\section*{Hydrogen and the complete octahedral void}

\textbf{Student:} You claim that a void in silicon is a complete $\{111\}$ octahedron if $\gamma_{100}/\gamma_{111}\ge\sqrt3$ and $\gamma_{110}/\gamma_{111}\ge\sqrt{3/2}$, provided no other orientation cuts it. So I insert clean-surface energies and I am done, even for a hydrogen anneal?

\textbf{Lecturer:} That step hides an assumption: that hydrogen leaves the ratios unchanged. Let us first see where the energies enter. At fixed void volume we minimise $\sum_i\gamma_iA_i$, with elastic and edge energies left out. Wulff's theorem then puts each facet plane at a distance from the centre proportional to its energy,
\begin{equation}
d_i=\lambda\gamma_i .
\end{equation}
The void's outward normal is opposite to the crystal's, but the cubic point group of the diamond structure contains inversion, so the two directions have equal energy.

\textbf{Student:} And the square roots?

\textbf{Lecturer:} Let the $\{111\}$ planes lie at distance $h=\lambda\gamma_{111}$. They bound the octahedron
\begin{equation}
|x|+|y|+|z|\le\sqrt3\,h .
\end{equation}
Its corners lie at distance $\sqrt3\,h$ along $\langle100\rangle$, and its edge midpoints at $\sqrt{3/2}\,h$ along $\langle110\rangle$. A $\{100\}$ plane spares the corner if $d_{100}\ge\sqrt3\,h$. A $\{110\}$ plane spares the edge if $d_{110}\ge\sqrt{3/2}\,h$. Dividing by $h$ gives your two conditions.

\textbf{Student:} Nothing there mentions gas. The void is buried, and hydrogen in it would push equally on all facets.

\textbf{Lecturer:} The push does not select a shape, I agree. Suppose hydrogen exchanges through the crystal until the void has the temperature $T$ and the hydrogen chemical potential $\mu$ of the anneal. The gas inside then contributes $-pV$, which is constant at fixed volume. Adsorbed hydrogen is different: its contribution is proportional to facet area. The quantity to minimise becomes $\sum_i\gamma_i(T,\mu)A_i$. Wulff's theorem still applies, but with energies that depend on $\mu$.

\textbf{Student:} Then calculate that dependence.

\textbf{Lecturer:} Take independent sites, each empty or holding one hydrogen atom, with $N_i$ sites per area on facet $i$. Let $x=q\,e^{(\mu+E)/k_BT}$, where $E$ is the binding energy and $q$ a site factor that depends on temperature. The coverage is $\theta=x/(1+x)$. At fixed $T$, the Gibbs adsorption equation gives $d\gamma_i=-N_i\theta\,d\mu$, and $d\mu=k_BT\,dx/x$. Integrating from the clean surface at $x=0$,
\begin{equation}
\gamma_i=\gamma_i^0-N_ik_BT\ln(1+x)
=\gamma_i^0+N_ik_BT\ln(1-\theta).
\end{equation}
The superscript $0$ marks the clean surface.

\textbf{Student:} If every site gains the same energy, surely the ratios survive.

\textbf{Lecturer:} That depends on how many sites each facet has. Count them on a diamond-structure model crystal with cubic cell edge $a$:
\begin{itemize}
\item On $\{111\}$, cut so that each outer atom has one broken bond, a surface cell of area $\sqrt3a^2/4$ holds one such atom.
\item On $\{110\}$, a cell of area $a^2/\sqrt2$ holds two atoms with one broken bond each.
\item On $\{100\}$, a cell of area $a^2/2$ holds one atom with two broken bonds. In the model, one of them is used up in a dimer and the other takes hydrogen.
\end{itemize}
Hence
\begin{equation}
N_{111}=\frac{4}{\sqrt3\,a^2},\qquad
N_{110}=\frac{2\sqrt2}{a^2},\qquad
N_{100}=\frac{2}{a^2}.
\end{equation}

Now put the shifted energies into the corner condition, with the same $x$ on all facets:
\begin{equation}
\gamma_{100}^0-N_{100}k_BT\ln(1+x)
\ge\sqrt3\left[\gamma_{111}^0-N_{111}k_BT\ln(1+x)\right].
\end{equation}
Since $\sqrt3N_{111}-N_{100}=2/a^2$, division by $\gamma_{111}^0$ gives
\begin{equation}
\frac{\gamma_{100}^0}{\gamma_{111}^0}\ge\sqrt3-\Delta,
\qquad
\Delta=\frac{2k_BT}{a^2\gamma_{111}^0}\ln(1+x).
\end{equation}
This is the correction to the threshold for the clean ratio. The inequality is linear in the energy reductions, so within this site model no higher powers of them follow. Both shifted energies must remain positive.

\textbf{Student:} The threshold goes down? Hydrogen lowers $\gamma_{100}$, so I expected more truncation.

\textbf{Lecturer:} It lowers $\sqrt3\,\gamma_{111}$ by more. The corner compares those two quantities, and $\sqrt3N_{111}$ is twice $N_{100}$.

\textbf{Student:} And the edges?

\textbf{Lecturer:} There the site counts balance:
\begin{equation}
N_{110}-\sqrt{\frac32}\,N_{111}=0 .
\end{equation}
With a common $x$, the edge threshold for the clean ratio stays at $\sqrt{3/2}$.

\textbf{Student:} Fine, but is $\Delta$ worth worrying about?

\textbf{Lecturer:} Let us evaluate it for a model hydrogen anneal at 1400 K. I assume a coverage of 0.9, a cell edge of 0.54 nm and a clean $\{111\}$ energy of 1.2 J/m$^2$. Each site then contributes a reduction of 0.278 eV, and
\begin{equation}
\Delta=0.254,\qquad \sqrt3-\Delta=1.48.
\end{equation}
The threshold falls from 1.73 to 1.48, a change of 14.7 percent. These are results of the model, since they rest on assumed parameters.

\textbf{Student:} Show me a void for which it changes the answer.

\textbf{Lecturer:} Assume clean ratios $\gamma_{100}^0/\gamma_{111}^0=1.6$ and $\gamma_{110}^0/\gamma_{111}^0=1.3$, with no other orientation cutting the shape. The clean calculation truncates the corners. Each cut lies $(\sqrt3-1.6)h$ below the corner and leaves a square facet of side
\begin{equation}
s=\sqrt2\,(\sqrt3-1.6)\,h=0.187\,h .
\end{equation}
With hydrogen, the energies and ratios become:
\begin{center}
\begin{tabular}{lccc}
Facet & Clean (J/m$^2$) & With hydrogen (J/m$^2$) & Ratio to $\{111\}$ with hydrogen\\
\hline
$\{111\}$ & 1.2 & 0.848 & 1\\
$\{100\}$ & 1.92 & 1.61 & 1.91\\
$\{110\}$ & 1.56 & 1.13 & 1.33
\end{tabular}
\end{center}
Both ratios now exceed their thresholds, $\sqrt3$ and $\sqrt{3/2}$. The equilibrium void is a complete octahedron, whereas the clean energies predicted a truncated one.

The replacement of the corner threshold $\sqrt3$ by $\sqrt3-\Delta$ is plotted here against the coverage $\theta$, taken as common to all facets, with $T=1400$ K, $a=0.54$ nm and $\gamma_{111}^0=1.2$ J/m$^2$ held fixed. The threshold falls ever more steeply as the sites fill, and it meets our void's clean ratio of 1.6 at a coverage of 0.70. Below that coverage the corners are truncated; above it the octahedron is complete.

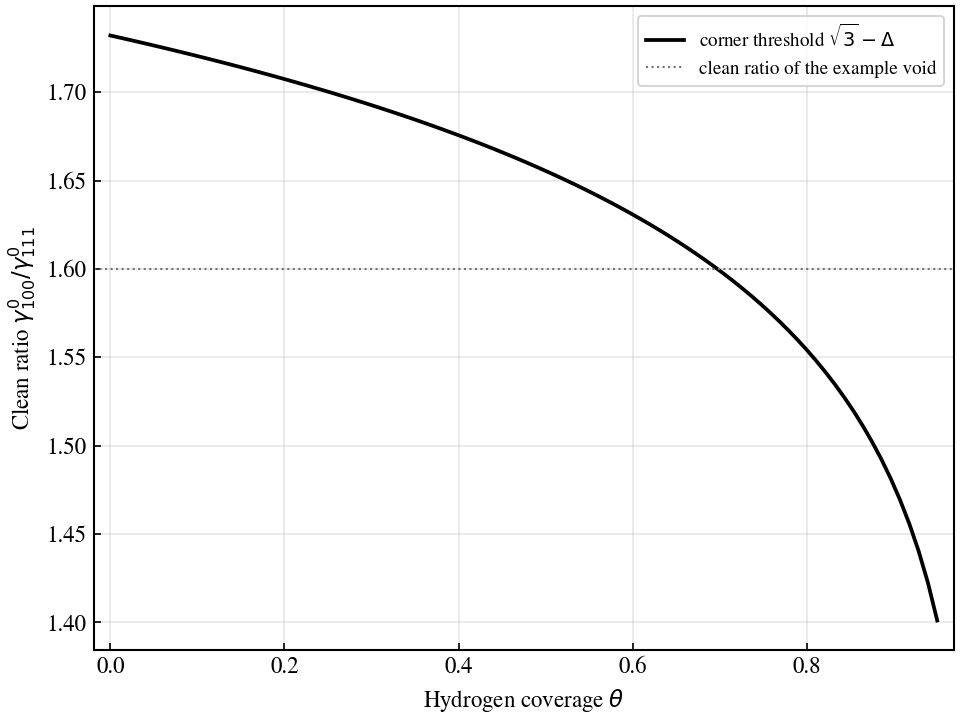

\textbf{Student:} You gave every facet the same $x$. What if hydrogen binds more strongly on $\{100\}$?

\textbf{Lecturer:} Then keep the two values separate:
\begin{equation}
\Delta=\frac{k_BT}{a^2\gamma_{111}^0}
\left[4\ln(1+x_{111})-2\ln(1+x_{100})\right].
\end{equation}
The sign reverses when $1+x_{100}>(1+x_{111})^2$, or in terms of coverage,
\begin{equation}
1-\theta_{100}<(1-\theta_{111})^2 .
\end{equation}
With $\theta_{111}=0.9$, that requires $\theta_{100}$ above 0.990. At the reversal point $x_{100}=x_{111}(x_{111}+2)$. For equal site factors $q$, the extra binding energy on $\{100\}$ is therefore
\begin{equation}
E_{100}-E_{111}=k_BT\ln(x_{111}+2)=0.289\ \text{eV}.
\end{equation}
Any larger difference makes hydrogen favour corner truncation.

\textbf{Student:} So the octahedron condition stands, but I have to insert the energies of the surfaces as they are during the anneal.

\textbf{Lecturer:} Yes. If you insist on clean energies, the corner threshold has to carry $\Delta$.